# Subgap absorption from an exponential valence tail

A film with optical gap $E_g$ can absorb photons of energy $h\nu<E_g$ if filled tail states lie above its valence edge. For an exponential tail and a parabolic conduction band, the joint density of states is

$$
J(h\nu)=\frac{\sqrt{\pi}}{2}\,A\,N_0\,E_v^{3/2}\,\exp\!\left(\frac{h\nu-E_g}{E_v}\right),\qquad h\nu\le E_g .
$$

This page derives the formula, the correction for a tail that is filled up to a finite energy, and the link to the absorption coefficient.

## Premises and conventions

Electron energies $E$ are measured upward from the valence edge, so the valence edge is at $E=0$ and the conduction edge at $E=E_g$. Densities of states are per volume and per energy, and count both spins.

1. **Valence tail.** For $E>0$ the tail has the density $g_t(E)=N_0\,e^{-E/E_v}$. The energy $E_v$ is its decay energy.
2. **Conduction band.** For $E>E_g$ the density is $g_c(E)=A\,(E-E_g)^{1/2}$. There are no conduction states below $E_g$.
3. **Filling.** Tail states are filled up to $E_F$, with $0<E_F<E_g$, and empty above it. The conduction band is empty.
4. **Transitions.** We count transitions from filled valence states, in the band or its tail, to the conduction band. Spin is conserved, and disorder removes any selection rule on wavevector.
5. **Matrix elements.** The light is polarised along $z$. The mean of $|z_{fi}|^2$ over pairs of like spin in a volume $V$ does not depend on the energies of the two states. We write $M=V\langle|z_{fi}|^2\rangle$ and take $M$ to be independent of $V$.
6. **Light.** The field in the film is $F\cos\omega t$, with $\hbar\omega=h\nu$. It is weak enough for first-order perturbation theory. The film is weakly absorbing and has a real refractive index $n$.

The constant $A$ follows from an isotropic effective mass $m^*$. With $E-E_g=\hbar^2k^2/2m^*$, the number of states per volume inside a sphere of radius $k$, with two spins, is

$$
2\cdot\frac{4\pi k^3/3}{(2\pi)^3}=\frac{k^3}{3\pi^2}=\frac{1}{3\pi^2}\left(\frac{2m^*(E-E_g)}{\hbar^2}\right)^{3/2}.
$$

Its derivative with respect to $E$ is $g_c(E)$, hence

$$
A=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}.
$$

## Step 1: from the transition rate to the joint density

Let $q$ be the elementary charge. The perturbation is $qFz\cos\omega t$, and the half of it that drives absorption has the amplitude $qFz/2$. Fermi's golden rule gives the rate for one pair of states:

$$
w_{fi}=\frac{2\pi}{\hbar}\left(\frac{qF}{2}\right)^2|z_{fi}|^2\,\delta(E_f-E_i-h\nu).
$$

Each transition takes the energy $\hbar\omega$ from the light. The reverse process does not occur, because the conduction band is empty. With

$$
S=\frac1V\sum_{i,f}|z_{fi}|^2\,\delta(E_f-E_i-h\nu),
$$

the absorbed power per volume is $\pi q^2F^2\omega S/2$. The intensity of the wave is $\varepsilon_0ncF^2/2$. Their quotient is the absorption coefficient:

$$
\alpha=\frac{\pi q^2\omega}{\varepsilon_0nc}\,S .
$$

Now replace the sum by integrals over energy. Each spin has half of the states, so the number of like-spin pairs per squared energy is

$$
2\cdot\frac{Vg_v(E)}{2}\cdot\frac{Vg_c(E')}{2}=\frac{V^2}{2}\,g_v(E)\,g_c(E'),
$$

where $g_v$ is the density of filled valence states. The delta function sets $E'=E+h\nu$. Premise 5 lets the mean matrix element leave the integral, so $S=MJ/2$ and

$$
\alpha(h\nu)=\frac{\pi q^2\omega M}{2\varepsilon_0nc}\,J(h\nu),\qquad
J(h\nu)=\int g_v(E)\,g_c(E+h\nu)\,dE .
$$

## Step 2: the limits of the integral

A transition needs a final state in the conduction band, so $E+h\nu>E_g$. Define the photon's shortfall

$$
\Delta=E_g-h\nu\ge0 .
$$

The condition is then $E>\Delta$. States of the valence band itself have $E<0$ and cannot meet it. What remains is the tail, where $g_v=g_t$ up to $E_F$. For $\Delta<E_F$ this gives

$$
J=AN_0\int_{\Delta}^{E_F}e^{-E/E_v}\,(E-\Delta)^{1/2}\,dE .
$$

If $\Delta\ge E_F$, no filled tail state lies high enough and $J=0$.

## Step 3: separating the exponential

Measure the initial energy from its lowest allowed value, $x=E-\Delta$. The same $x$ is the energy of the final state above the conduction edge, because $E+h\nu-E_g=x$. The exponential factorises:

$$
J=AN_0\,e^{-\Delta/E_v}\int_0^{E_F-\Delta}x^{1/2}e^{-x/E_v}\,dx .
$$

Next put $x=E_vt$. The factors $x^{1/2}$ and $dx$ together supply $E_v^{3/2}$:

$$
J=AN_0E_v^{3/2}e^{-\Delta/E_v}\int_0^{u}t^{1/2}e^{-t}\,dt,\qquad
u=\frac{E_F-\Delta}{E_v}.
$$

## Step 4: doing the integral

Integrate by parts, with $-e^{-t}$ as the antiderivative of $e^{-t}$:

$$
\int_0^u t^{1/2}e^{-t}\,dt=-u^{1/2}e^{-u}+\frac12\int_0^u t^{-1/2}e^{-t}\,dt .
$$

In the last integral put $t=s^2$, $dt=2s\,ds$. It becomes a Gaussian integral:

$$
\frac12\int_0^u t^{-1/2}e^{-t}\,dt=\int_0^{\sqrt u}e^{-s^2}\,ds=\frac{\sqrt\pi}{2}\,\mathrm{erf}\sqrt u .
$$

Therefore

$$
J=\frac{\sqrt\pi}{2}AN_0E_v^{3/2}e^{-\Delta/E_v}\,P(u),\qquad
P(u)=\mathrm{erf}\sqrt u-2\sqrt{\frac u\pi}\,e^{-u}.
$$

As $u\to\infty$, $\mathrm{erf}\sqrt u\to1$ and the second term vanishes, so $P\to1$. Inserting $-\Delta=h\nu-E_g$ gives the formula at the top of the page.

For finite filling, the fraction of that formula which is missing is

$$
1-P(u)=\mathrm{erfc}\sqrt u+2\sqrt{\frac u\pi}\,e^{-u}.
$$

This fraction falls as $u$ grows, since $P'(u)=2\sqrt{u/\pi}\,e^{-u}>0$. The simple formula therefore requires that the filled tail extend many decay energies above $\Delta$.

## Which states take part

In the limit $u\to\infty$, transitions are distributed over $x$ with the weight $x^{1/2}e^{-x/E_v}$. The logarithmic derivative of this weight is $1/(2x)-1/E_v$, so the maximum is at $x=E_v/2$. The mean is

$$
\langle x\rangle=\frac{\int_0^\infty x^{3/2}e^{-x/E_v}dx}{\int_0^\infty x^{1/2}e^{-x/E_v}dx}
=E_v\,\frac{\Gamma(5/2)}{\Gamma(3/2)}=\frac32E_v .
$$

The mean initial energy is thus $\Delta+\frac32E_v$, and the mean final energy is $E_g+\frac32E_v$. Lowering the photon energy moves the initial states up the tail by the same amount, while the distribution of final states stays fixed. This is why $J$ inherits the tail's exponential: the whole initial distribution shifts to a region where the tail is thinner by the factor $e^{-\Delta/E_v}$.

## From the slope of the absorption to the tail energy

The joint density satisfies $d\ln J/d(h\nu)=1/E_v$. The absorption coefficient has one more factor of photon energy, and that factor depends on which matrix element is constant.

- **Constant $|z_{fi}|^2$.** Step 1 gives $\alpha\propto h\nu\,J$ at constant $n$.
- **Constant $|p_{fi}|^2$.** Let $p$ be the momentum along $z$ and $m_e$ the electron mass. For a Hamiltonian $H=\mathbf p^2/2m_e+U(\mathbf r)$, the commutator is $[H,z]=-i\hbar p/m_e$. Taken between the two states it gives $h\nu\,z_{fi}=-i\hbar p_{fi}/m_e$. Hence $|z_{fi}|^2=\hbar^2|p_{fi}|^2/(m_e h\nu)^2$, and $\alpha\propto J/(h\nu)$.

Both cases read $\alpha\propto(h\nu)^{s}J$, with $s=+1$ for the first and $s=-1$ for the second. Suppose $\alpha$ is known at two photon energies $h\nu_1<h\nu_2$. The apparent decay energy read from a semilogarithmic plot is

$$
E_{12}=\frac{h\nu_2-h\nu_1}{\ln(\alpha_2/\alpha_1)}
=\left[\frac1{E_v}+s\,\frac{\ln(\nu_2/\nu_1)}{h\nu_2-h\nu_1}\right]^{-1}.
$$

For $s=+1$ the bracket is larger than $1/E_v$, and the plot gives too small a tail energy. For $s=-1$ the bracket is smaller; as long as it remains positive, the plot gives too large a value. Dividing $\alpha$ by $(h\nu)^s$ before taking the logarithm removes the difference.

## Numerical illustration

Take a model film of amorphous In$_2$O$_3$. All its parameters are assumed, and the results belong to the model:

- gap $E_g$ = 2.9 eV and tail energy $E_v$ = 120 meV;
- tail density at the valence edge $N_0$ = 10²¹ $\mathrm{eV^{-1}\,cm^{-3}}$;
- effective mass $m^*$ = 0.3 $m_e$;
- filling up to $E_F$ = 2.6 eV above the valence edge.

It is convenient to combine $A$ with one root of $E_v$. The product is the conduction-band density at the energy $E_v$ above its edge:

$$
AE_v^{1/2}=\frac{1}{2\pi^2E_v}\left(\frac{2m^*E_v}{\hbar^2}\right)^{3/2}.
$$

Its value is 3.88 × 10²⁰ $\mathrm{eV^{-1}\,cm^{-3}}$. The joint density is then $J=\frac{\sqrt\pi}{2}N_0E_v\,(AE_v^{1/2})\,e^{-\Delta/E_v}$. At two chosen photon energies it takes these values:

| $h\nu$ (eV) | $\Delta$ (eV) | $e^{-\Delta/E_v}$ | $J$ ($\mathrm{eV^{-1}\,cm^{-6}}$) |
|---|---|---|---|
| 2.5 | 0.400 | 0.0357 | 1.47 × 10³⁹ |
| 2.7 | 0.200 | 0.189 | 7.79 × 10³⁹ |

At the lower photon energy $u$ = 18.3, and the fraction missing through finite filling is 5.41 × 10⁻⁸. At the higher one $u$ is larger and the fraction smaller still, so the simple formula serves for both rows. The mean initial state for the lower photon energy lies 0.580 eV above the valence edge.

Over most of the gap the two curves of $J$ coincide in a straight line on the logarithmic scale, and they separate only at low photon energy. There the result for a tail filled up to $E_F$ = 2.6 eV drops below the simple formula, on its way to zero at $h\nu=E_g-E_F$ = 0.300 eV. Both are plotted against $h\nu$ for the model film, with $E_g$ = 2.9 eV, $E_v$ = 120 meV, $N_0$ = 10²¹ $\mathrm{eV^{-1}\,cm^{-3}}$ and $m^*$ = 0.3 $m_e$ held fixed.

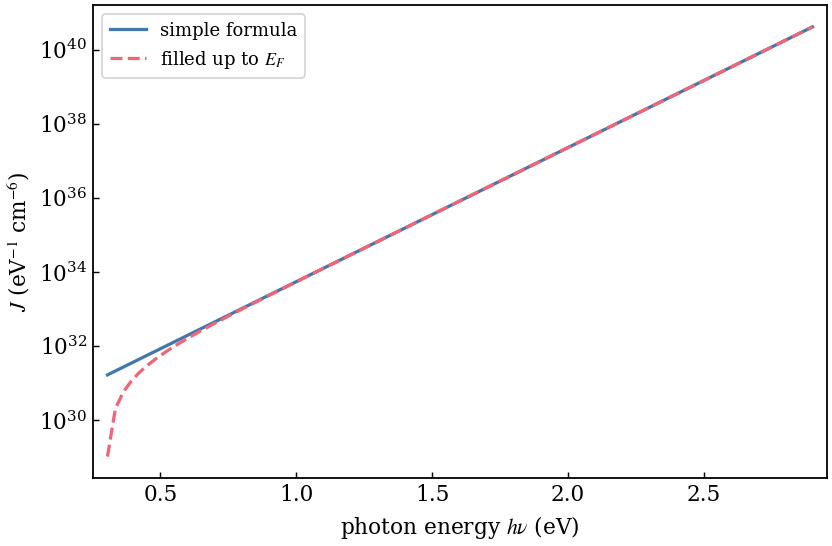

The joint density rises by a factor of 5.29 between the rows. With constant $|z_{fi}|^2$ and constant $n$, the absorption coefficient rises by a factor of 5.72, and the apparent decay energy is 115 meV. With constant $|p_{fi}|^2$ the factor is 4.90 and the apparent decay energy 126 meV. The two readings lie on either side of the tail energy of 120 meV that was put in.